\section*{Exponential residence times under a uniform showerhead}

\subsection*{Statement}

Gas enters the gap of height $H$ between a showerhead and a parallel substrate, both of radius $R$, with the same volume flux $V$ (volume per area and time, at the temperature and pressure of the gap) at every point of the showerhead. It leaves at the rim $r=R$. The premises are steady axisymmetric flow, constant gas density, no net gas flow through the substrate, motion at the height-averaged radial velocity $u(r)$, and no radial mixing. The residence time $t$ of the leaving gas then has the density
\begin{equation}
E(t)=\frac{1}{\tau}\,e^{-t/\tau},\qquad \tau=\frac{H}{V}. \label{eq:E}
\end{equation}
This is the density for a stirred tank of the same volume and flow. A fraction $F(t)=e^{-t/\tau}$ of the leaving gas has stayed longer than $t$.

Let tetraethoxysilane (TEOS) react with ozone in the gas alone, at the rate $k$ per TEOS molecule. Ozone is in such excess that its number density $n$ keeps its inlet value, and $k=k_2n$ with $k_2$ independent of pressure. The fraction $X$ of TEOS that has reacted at the rim obeys
\begin{equation}
X=\frac{D}{1+D},\qquad \frac{X}{1-X}=D,\qquad D=k\tau. \label{eq:X}
\end{equation}

\subsection*{Question}

A model reactor has $H=7$ mm, $R=100$ mm, $V=20$ mm/s and an assumed rate $k=2$ s$^{-1}$. How do $X$ and the fraction of gas older than 1 s respond to each of these changes, made separately from the reference state?
\begin{itemize}
\item[(a)] The gap is doubled at fixed $V$.
\item[(b)] The radius is raised to 150 mm at fixed $V$.
\item[(c)] The radius is raised to 150 mm at fixed total flow.
\item[(d)] The pressure is halved at fixed molar flow, temperature and composition of an ideal gas.
\end{itemize}

\subsection*{Prediction by reasoning}

(a) The same flow passes through twice the height, so the gas moves outward at half the speed. Every residence time doubles. Both $X$ and the old fraction rise, and $D$ doubles.

(b) The path is longer, but $u$ is proportional to $r$. If all radii are stretched by one factor, distances and speeds grow alike and every travel time stays the same. Neither quantity changes.

(c) The stretching again has no effect by itself, but the same flow is now spread over $9/4$ of the area. Thus $V$ falls to $4/9$ of its value, and $\tau$ and $D$ rise by $9/4$. Both quantities rise more than in (a).

(d) The gas expands to twice the volume, so $V$ doubles and $\tau$ halves. The ozone density also halves, and with it $k$. Both quantities fall, and $D$ drops to one quarter.

\subsection*{Calculation}

Equations \eqref{eq:E} and \eqref{eq:X} give the following values for the model.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\tau$ (s) & $D$ & $X$ & $F(1\ \mathrm{s})$\\
\hline
Reference & 0.350 & 0.700 & 0.412 & 0.0574\\
(a) gap doubled & 0.700 & 1.40 & 0.583 & 0.240\\
(b) larger radius, fixed $V$ & 0.350 & 0.700 & 0.412 & 0.0574\\
(c) larger radius, fixed flow & 0.787 & 1.57 & 0.612 & 0.281\\
(d) pressure halved & 0.175 & 0.175 & 0.149 & 0.00330\\
\hline
\end{tabular}
\end{center}

The signs agree with the predictions. The ratio of reacted to unreacted TEOS, $X/(1-X)$, changes by the full factor of $D$. The fraction $X$ itself changes by less: in (a) it grows by the factor
\begin{equation}
\frac{X(2D)}{X(D)}=\frac{2(1+D)}{1+2D}<2,
\end{equation}
which is 1.42 here. The old fraction responds through its exponent: doubling $\tau$ replaces $F$ by $\sqrt F$, and halving $\tau$ replaces it by $F^2$.

The old fraction falls along straight lines on a logarithmic scale, most steeply at halved pressure (d) and least steeply for the larger radius at fixed total flow (c). The figure shows $F(t)$ for the reference state, with $H=7$ mm, $R=100$ mm and $V=20$ mm/s, and for each change made separately from it; change (b) leaves the reference line as it is. The vertical line marks the 1 s of the table.

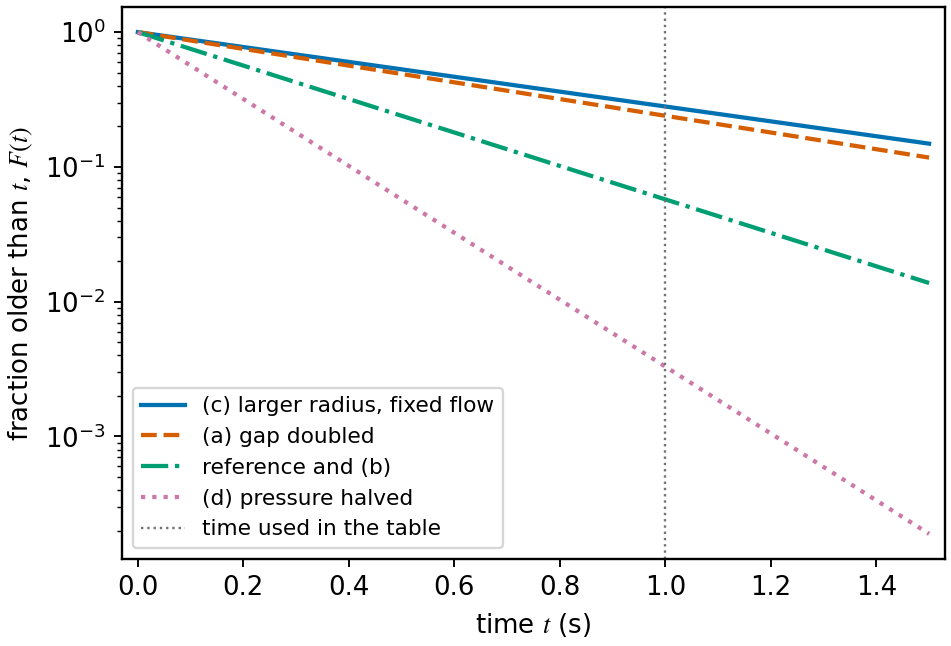

\subsection*{Proof}

\paragraph{Velocity.} The gas injected inside radius $r$ crosses the cylinder of radius $r$ and height $H$:
\begin{equation}
\pi r^2V=2\pi rH\,u(r),\qquad u(r)=\frac{Vr}{2H}.
\end{equation}

\paragraph{Residence time.} Gas injected at $r_0>0$ reaches the rim after
\begin{equation}
t(r_0)=\int_{r_0}^{R}\frac{dr}{u(r)}=\frac{2H}{V}\ln\frac{R}{r_0}.
\end{equation}
Gas that stays longer than $t$ was injected inside $r_0=R\,e^{-Vt/(2H)}$. Since injection is uniform, its share of the flow is the share of the area:
\begin{equation}
F(t)=\frac{r_0^2}{R^2}=e^{-Vt/H}.
\end{equation}
The density $E=-dF/dt$ is Eq.~\eqref{eq:E}, and its mean is $\int_0^\infty tE\,dt=H/V$. The radius has cancelled, which proves (b).

\paragraph{Stirred tank.} A tank of volume $\pi R^2H$ with flow $\pi R^2V$ loses marked gas according to $dF/dt=-(V/H)F$ with $F(0)=1$. Its solution is the same $F(t)$.

\paragraph{Conversion.} A TEOS molecule remains unreacted for a time $t$ with probability $e^{-kt}$. Averaging over the leaving gas gives
\begin{equation}
1-X=\int_0^\infty e^{-kt}E(t)\,dt=\frac{1}{1+k\tau},
\end{equation}
from which Eq.~\eqref{eq:X} follows.